# Single-pass absorption for high-field-side launch

**Student:** I have the absorbed fraction for a right-hand wave crossing electron cyclotron resonance. You say it's wrong?

**Lecturer:** It is wrong, and we'll label it so. First state the model.

**Student:** A cold plasma with uniform electron density, immobile ions and a uniform collision frequency $\nu>0$. The wave travels along the magnetic field, varies as $e^{-i\omega t}$ and depends on $z$ alone. With $\omega_c=eB/m_e$, I take $\omega_c=\omega(1+az)$, $a>0$, and continue this line on both sides. The high-field side is $z>0$.

## The wrong attempt

**Student:** The setting is a chlorine plasma driven at 2.45 × 10⁹ Hz, with electron density 10¹⁵ m⁻³ and $a=$ 20 m⁻¹.

1. The coupling parameter is $\eta=\omega_p^2/(\omega c|a|)$, here 0.0345.
2. A wave launched from the high-field side is not reflected.
3. It is transmitted with the factor $e^{-\pi\eta/2}$, so the transmitted power fraction is $e^{-\pi\eta/2}$.
4. The absorbed fraction is $1-e^{-\pi\eta/2}$, here 5.27 %. **(Wrong.)**

It vanishes at $\eta=0$ and tends to one at large $\eta$. What more do you want?

## The symptom

**Lecturer:** The correct slope at small $\eta$. Put $s=\omega z/c$ and $\delta=\nu/(ca)$. The squared refractive index is

$$n^2=1-\frac{\omega_p^2}{\omega(\omega-\omega_c+i\nu)}=1+\frac{\eta}{s-i\delta},$$

and the field obeys $E''+n^2E=0$, with primes for $d/ds$. Define $J=-\mathrm{Im}(E^*E')$, which is proportional to the power flux toward $-z$. Then

$$\frac{dJ}{ds}=\mathrm{Im}(n^2)\,|E|^2=\frac{\eta\,\delta}{s^2+\delta^2}\,|E|^2 .$$

To lowest order in $\eta$ at fixed $\delta$, $|E|$ is constant. The absorbed fraction is therefore

$$\int_{-\infty}^{\infty}\frac{\eta\,\delta}{s^2+\delta^2}\,ds=\pi\eta .$$

**Student:** Mine starts as $\pi\eta/2$. Perhaps your collisions add the other half?

**Lecturer:** The integral doesn't depend on $\delta$, so reducing the collision frequency can't remove half of it. In your setting $\pi\eta$ is 10.8 %, against your 5.27 %. Your formula has half the required slope.

## The faulty line

**Student:** Then which line fails? I didn't invent $e^{-\pi\eta/2}$.

**Lecturer:** Line 3. That factor is the ratio of field amplitudes, $|E_{\rm out}|/|E_{\rm in}|$. Far from resonance on either side $n^2\to1$, so a wave travelling toward $-z$ has $E'\to-iE$ and $J\to|E|^2$. The power ratio is the square of the amplitude ratio.

**Student:** You're assuming the factor belongs to the amplitude. Prove it.

## The mended derivation

**Lecturer:** Let $\sigma=s-i\delta$ and try

$$E=\int_0^\infty G\,du,\qquad G=e^{-i\sigma-u}\left(\frac{u+2i\sigma}{u}\right)^{-i\eta/2},$$

with the principal branch of the power. Since $2i\sigma=2\delta+2is$ has a positive real part for every real $s$, the path never meets the branch cut. Differentiation gives

$$\frac{\partial^2G}{\partial s^2}+\left(1+\frac{\eta}{\sigma}\right)G=-\frac{\eta}{\sigma}\,\frac{\partial}{\partial u}\left(\frac{u\,G}{u+2i\sigma}\right).$$

Integrate over $u$. The bracket on the right vanishes at $u=0$ and at $u\to\infty$, so $E$ solves the wave equation.

**Student:** One solution among two. Why this one?

**Lecturer:** Look far away. For $|s|\to\infty$,

$$E\to\Gamma\!\left(1+\tfrac{i\eta}{2}\right)e^{-i\sigma}\,(2i\sigma)^{-i\eta/2}.$$

With $e^{-i\omega t}$, the factor $e^{-is}$ travels toward $-z$. On the high-field side it is the incident wave, and no $e^{+is}$ wave accompanies it, so there is no reflection. On the low-field side it is the outgoing wave. These are the conditions for your launch.

**Student:** And the amplitudes?

**Lecturer:** Use

$$\left|(2i\sigma)^{-i\eta/2}\right|=\exp\!\left[\tfrac{\eta}{2}\arg(2i\sigma)\right].$$

The argument tends to $+\pi/2$ on the incident side and $-\pi/2$ on the outgoing side. The other factors have equal moduli on both sides. Hence

$$\frac{|E_{\rm out}|}{|E_{\rm in}|}=e^{-\pi\eta/2},\qquad \frac{J_{\rm out}}{J_{\rm in}}=e^{-\pi\eta}.$$

With no reflected power, the absorbed fraction is

$$\boxed{A=1-e^{-\pi\eta}}$$

**Student:** Its slope at $\eta=0$ is $\pi$, as the power balance demands. And $\nu$ has dropped out.

## The size of the error

**Student:** So I was off by a factor of two?

**Lecturer:** That is the limit $\eta\to0$. At finite $\eta$, factor the difference of squares:

$$\frac{1-e^{-\pi\eta}}{1-e^{-\pi\eta/2}}=1+e^{-\pi\eta/2}.$$

| Quantity in this setting | Value |
|---|---|
| Wrong absorbed fraction | 5.27 % |
| Correct absorbed fraction | 10.3 % |
| Correct divided by wrong | 1.95 |
| Shortfall, in percentage points of incident power | 4.99 |
| Shortfall relative to the correct fraction | 48.6 % |

**Student:** Then for large $\eta$ my mistake would hide itself.

**Lecturer:** In the absorbed fraction, yes: the ratio tends to one. In the transmitted power it grows, because your value exceeds the correct one by the factor $e^{\pi\eta/2}$.

The coupling parameter $\eta$ runs from 0 to 2 in this plot of the correct and the wrong absorbed fraction, which depend on no other parameter. Both curves start at zero, the correct one twice as steeply; the gap between them is widest at intermediate $\eta$ and closes again as both approach one.

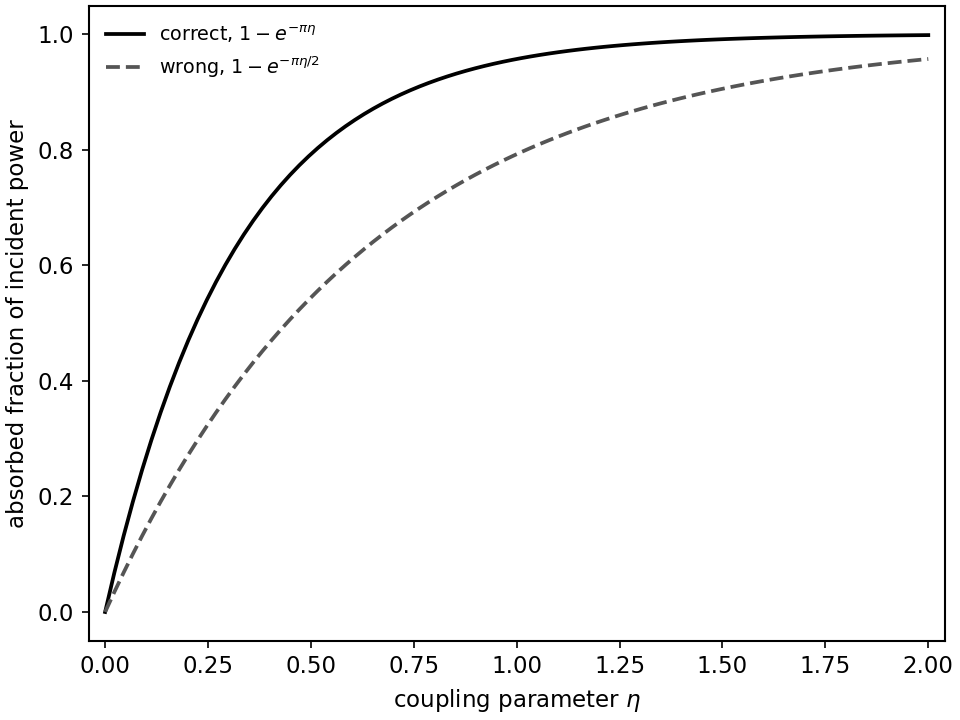

